Dear colleague,

Virtual metrology on every furnace batch predicts the oxide thickness better than a measurement of every $m$-th batch when $R<Q(m^2-1)/4$. Here $Q$ is the variance that the drift adds per batch and $R$ is the error variance of a virtual reading. This rule assumes that the errors of successive readings are independent. In this letter I drop that assumption and keep the others. For your schedule of every third batch, a correlation $\rho$ between successive errors, decaying geometrically with the lag, changes the condition from $R<2Q$ to $R<2Q/(1+\rho)$.

## The premises

Let $x_k$ be the disturbance of batch $k$, that is, its oxide thickness minus the known contribution of the recipe. I take it to be a random walk,

$$x_{k+1}=x_k+w_{k+1},$$

with independent Gaussian steps of mean zero and variance $Q>0$.

Two schemes compete. In the sampled scheme you measure $x_k$ without noise on every $m$-th batch, with $m\ge 2$, and make no use of the temperature traces. In the virtual scheme a model turns the temperature trace of every batch into a reading

$$y_k=x_k+v_k,$$

and no measured thickness is fed to the predictor. The errors $v_k$ are jointly Gaussian, have mean zero and variance $R>0$, and are independent of all the steps $w_k$. In both schemes a reading arrives before the next batch starts. The statistical parameters are known, and I compare the schemes in the steady state.

Write $\hat x_k$ for the estimate of $x_k$ from the data up to batch $k$, $\delta_k=x_k-\hat x_k$ for its error, and $F$ for the variance of that error. The next step has mean zero and is independent of the data, so $\hat x_k$ also serves as the prediction of $x_{k+1}$. The prediction error is $\delta_k+w_{k+1}$, with variance

$$P=F+Q.$$

The controller subtracts the prediction through the recipe, so $P$ is also the mean square deviation of the thickness from its target.

In the sampled scheme $\delta_k$ is zero on a measured batch and then collects one step per batch. Over a cycle its variance takes the values $0,Q,\dots,(m-1)Q$, so the averages are

$$F_s=\frac{m-1}{2}\,Q,\qquad P_s=\frac{m+1}{2}\,Q. \tag{1}$$

The virtual scheme wins when its $F$ is below $F_s$. Equation (1) does not contain the errors $v_k$, so this benchmark stays the same throughout.

## Where independence enters

The estimate of least mean square error is the conditional mean, which the Kalman filter computes batch by batch. Let $a_{k+1}$ be the innovation, the new reading minus its forecast from the earlier readings. Let $V$ be its variance and $C$ its covariance with the prediction error $\delta_k+w_{k+1}$. Conditioning jointly Gaussian variables on $a_{k+1}$ adds $(C/V)\,a_{k+1}$ to the estimate and removes $C^2/V$ from the error variance. In the steady state the variance removed equals the variance added by the drift:

$$C^2=QV. \tag{2}$$

With independent errors the forecast of $y_{k+1}$ is $\hat x_k$, and

$$a_{k+1}=\delta_k+w_{k+1}+v_{k+1},\qquad C=F+Q,\qquad V=F+Q+R.$$

I have just used independence twice. It makes the forecast of $v_{k+1}$ zero, and it removes the covariance between $\delta_k$ and $v_{k+1}$ from $C$ and $V$. Calling the resulting variance $F_0$, equation (2) becomes $(F_0+Q)^2=Q(F_0+Q+R)$, or

$$R=F_0+\frac{F_0^2}{Q}. \tag{3}$$

The right side increases with $F_0$. Therefore $F_0<F_s$ is equivalent to $R<R_0$, where

$$R_0=F_s+\frac{F_s^2}{Q}=\frac{m^2-1}{4}\,Q.$$

This is the rule I began with. The gain is $C/V=Q/(F_0+Q)$, so the filter is an exponentially weighted average,

$$\hat x_{k+1}=\theta\,\hat x_k+(1-\theta)\,y_{k+1},\qquad \theta=\frac{F_0}{F_0+Q}. \tag{4}$$

At break-even the weight $\theta$ takes the value

$$\theta_0=\frac{m-1}{m+1}.$$

## The first correction

Now let the error remember its previous value:

$$v_{k+1}=\rho\,v_k+e_{k+1},\qquad 0\le\rho<1.$$

The $e_k$ are independent Gaussian variables of mean zero and variance $(1-\rho^2)R$, independent of the steps $w_k$. The stationary error then still has mean zero and variance $R$, while errors $\ell$ batches apart have covariance $R\rho^{\ell}$. The bias and the root mean square error of a single reading are thus the same for every $\rho$.

Suppose first that you keep an average of the form (4) with a fixed weight $\theta$. Subtracting it from $x_{k+1}$ gives

$$\delta_{k+1}=\theta\,(\delta_k+w_{k+1})-(1-\theta)\,v_{k+1}. \tag{5}$$

Iterating backwards shows that $\delta_k$ contains the earlier error $v_{k-j}$ with the coefficient $-(1-\theta)\theta^j$. The covariance that independence removed is therefore

$$\operatorname{Cov}(\delta_k,v_{k+1})=-(1-\theta)R\sum_{j=0}^{\infty}\theta^j\rho^{\,j+1}=-\frac{(1-\theta)\rho R}{1-\theta\rho}.$$

It is negative because readings that were too high have pushed the estimate up, and the next reading tends to be too high again. Taking the steady variance of (5),

$$(1-\theta^2)F=\theta^2Q+(1-\theta)^2R-2\theta(1-\theta)\operatorname{Cov}(\delta_k,v_{k+1}),$$

and inserting the covariance gives

$$F=\frac{\theta^2}{1-\theta^2}\,Q+\frac{1-\theta}{1+\theta}\,\frac{1+\theta\rho}{1-\theta\rho}\,R. \tag{6}$$

The first term is the lag of the average behind the drift, and the second is the reading error that survives the averaging. Correlation acts on this filter as though $R$ had been multiplied by $(1+\theta\rho)/(1-\theta\rho)$.

With the weight held at $\theta_0$ and $\rho=0$, equation (6) equals $F_s$ at $R=R_0$. With correlation it therefore equals $F_s$ at

$$R_{\rm fix}=R_0\,\frac{1-\theta_0\rho}{1+\theta_0\rho}.$$

Expanding to first order in $\rho$ gives the corrected threshold

$$R_1=R_0\left(1-2\,\frac{m-1}{m+1}\,\rho\right). \tag{7}$$

The coefficient $2\theta_0$ of the relative correction is $2/3$ for $m=2$, is 1 for $m=3$, and tends to 2 for large $m$. A longer sampling interval lets a noisier virtual reading compete, that reading needs more averaging, and so its threshold is more sensitive to correlation.

## The best filter and the remainder

A filter that knows $\rho$ can forecast part of the next error, so I must check whether it recovers the loss in (7). Once $y_k$ is known, $v_k=y_k-x_k$ has the conditional mean $y_k-\hat x_k$. The forecast of the next reading is then $\hat x_k+\rho\,(y_k-\hat x_k)$. Using $y_k-\hat x_k=\delta_k+v_k$, the innovation is

$$a_{k+1}=y_{k+1}-\hat x_k-\rho\,(y_k-\hat x_k)=(1-\rho)\,\delta_k+w_{k+1}+e_{k+1}.$$

The three terms on the right are independent, so

$$C=(1-\rho)F+Q,\qquad V=(1-\rho)^2F+Q+(1-\rho^2)R.$$

In equation (2) the terms $Q^2$ cancel and leave

$$(1-\rho)^2F^2+(1-\rho^2)\,QF=(1-\rho^2)\,QR.$$

Division by $(1-\rho^2)Q$ gives the generalisation of (3):

$$R=F+g\,\frac{F^2}{Q},\qquad g=\frac{1-\rho}{1+\rho}. \tag{8}$$

Its positive root, and the update that attains it, are

$$F=\frac{2R}{1+\sqrt{1+4gR/Q}},\qquad \hat x_{k+1}=\hat x_k+\frac{Q}{Q+(1-\rho)F}\,a_{k+1}. \tag{9}$$

Differentiating (8) at fixed $R$, with $dg/d\rho=-2$ at $\rho=0$, gives the first correction to the variance:

$$F=F_0+\frac{2F_0^2}{Q+2F_0}\,\rho+O(\rho^2). \tag{10}$$

The right side of (8) again increases with $F$, so the break-even value follows from putting $F=F_s$. With the best filter, the virtual scheme wins if and only if $R<R_*$, where

$$R_*=\frac{m-1}{2}\,Q+\frac{1-\rho}{1+\rho}\,\frac{(m-1)^2}{4}\,Q=R_0\left(1-\frac{2\theta_0\rho}{1+\rho}\right). \tag{11}$$

Subtracting the two earlier thresholds gives

$$R_*-R_1=\frac{2\theta_0\rho^2}{1+\rho}\,R_0,\qquad R_*-R_{\rm fix}=\frac{2\theta_0(1-\theta_0)\rho^2}{(1+\rho)(1+\theta_0\rho)}\,R_0.$$

Both differences are of second order in $\rho$. The first-order loss in (7) thus holds for the best filter as well, and no change of filter recovers it. Neither difference is negative, so $R<R_1$ is a sufficient condition for the virtual scheme to win. The first-order formula overstates the drop of the threshold, $R_0-R_*$, by the factor $1+\rho$.

As $\rho$ rises from 0 towards 1, $R_*$ falls monotonically from $R_0$ towards $F_s$. If $R\le F_s$, the virtual scheme with the best filter wins for every $\rho$ in our range. If $R\ge R_0$, it wins for none. Between these two values the correlation decides.

## The size of the correction in your furnace

With every third batch measured, $\theta_0=1/2$, $F_s=Q$ and $P_s=2Q$. The thresholds become

$$R_0=2Q,\qquad R_1=2Q\,(1-\rho),\qquad R_{\rm fix}=2Q\,\frac{2-\rho}{2+\rho},\qquad R_*=\frac{2Q}{1+\rho}.$$

For numbers I take a model furnace with an assumed drift step $\sqrt Q$ of 0.2 nm per batch, an assumed reading error $\sqrt R$ of 0.25 nm, and an assumed correlation $\rho$ of 0.5. The values below belong to this model. The table lists the thresholds for that correlation, for independent errors, and for three further assumed correlations.

| $\rho$ | $R_1/Q$ | $R_{\rm fix}/Q$ | $R_*/Q$ | $\sqrt{R_*}$ (nm) |
|---|---|---|---|---|
| 0 | 2 | 2 | 2 | 0.283 |
| 0.1 | 1.80 | 1.81 | 1.82 | 0.270 |
| 0.25 | 1.50 | 1.56 | 1.60 | 0.253 |
| 0.5 | 1 | 1.20 | 1.33 | 0.231 |
| 0.8 | 0.400 | 0.857 | 1.11 | 0.211 |

At $\rho$ = 0.5 the first-order term lowers the tolerable error variance by 50 %, and the full expression (11) lowers it by 33.3 %. The tolerable root mean square error falls from 0.283 nm to 0.231 nm. The assumed 0.25 nm lies between the two, so the correlation reverses the choice of scheme. Solving $R_*=R$ places the reversal at

$$\rho_c=\frac{2Q}{R}-1,$$

which is 0.280 for this model.

The threshold $R_*$ of the best filter is compared in the figure with the fixed-weight threshold $R_{\rm fix}$ and the first-order threshold $R_1$, as functions of $\rho$ with every third batch measured. All three leave $R_0=2Q$ with the same slope and then separate, with $R_*$ staying highest and approaching $F_s=Q$. The horizontal line of the model furnace, $R/Q$ = 1.56, crosses $R_*$ at $\rho_c$, and the virtual scheme wins only to the left of that crossing.

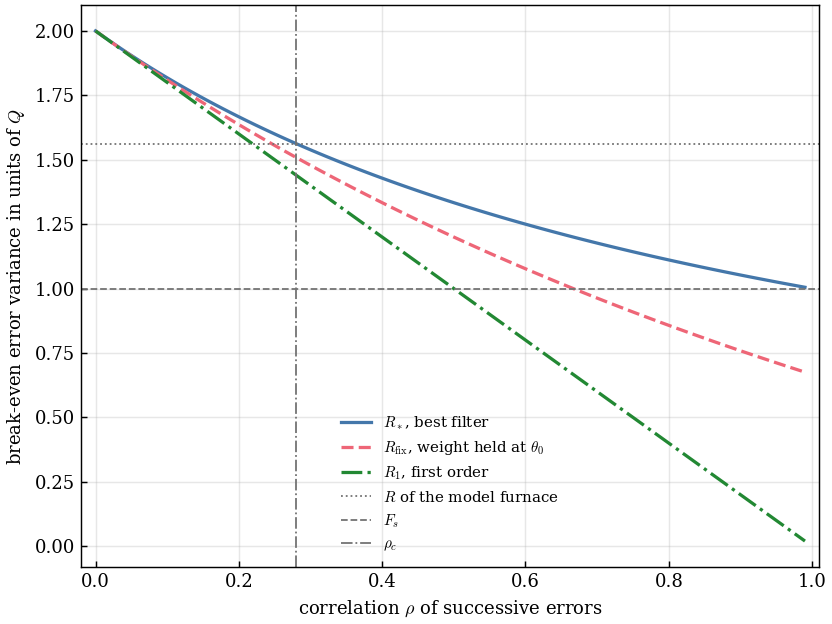

The prediction variances show how much is at stake:

| Scheme | $P$ (nm²) | $\sqrt P$ (nm) |
|---|---|---|
| Every third batch measured, (1) | 0.0800 | 0.283 |
| Virtual, independent errors, (3) | 0.0739 | 0.272 |
| Virtual, correlated, first order, (10) | 0.0845 | 0.291 |
| Virtual, correlated, best filter, (9) | 0.0854 | 0.292 |
| Virtual, correlated, filter unchanged, (6) | 0.0877 | 0.296 |

The last row uses the weight $\theta$ = 0.458 that (4) prescribes for the assumed $Q$ and $R$. With independent errors the virtual scheme has a variance 7.7 % below that of the sampled scheme. With the correlation it is 6.7 % above, even with the best filter, whose gain in (9) is 0.638. The first-order term accounts for 92 % of this rise in variance. Replacing the unchanged filter by the best one removes 17 % of the rise that the unchanged filter suffers.

## What your measurements reveal about the correlation

On a measured batch you know the error $v_k=y_k-x_k$. Your measured batches are three apart, so successive known errors have the correlation $\rho^3$. This is 0.125 in the model, and 0.022 at the reversal point.

To see what it takes to detect such a value, take $N$ different pairs of measured batches, each pair $\ell$ batches apart, and form

$$c_\ell=\frac{1}{NR}\sum_{\text{pairs}}v_k\,v_{k+\ell}.$$

Its mean is $\rho^{\ell}$. If the errors are independent, each product has mean zero and variance $R^2$, and different products are uncorrelated, so $c_\ell$ has the standard deviation $1/\sqrt N$. I take as the criterion for detection that the mean reach twice this standard deviation, which requires

$$N=\frac{4}{\rho^{2\ell}}.$$

A chain of $N$ such pairs, each starting where the last one ends, spans $\ell N+1$ batches. On your present schedule, with $\ell=3$, the model furnace needs 256 pairs spread over 769 batches. If you measure consecutive batches instead, so that $\ell=1$, it meets the same criterion with 16 pairs from 17 batches.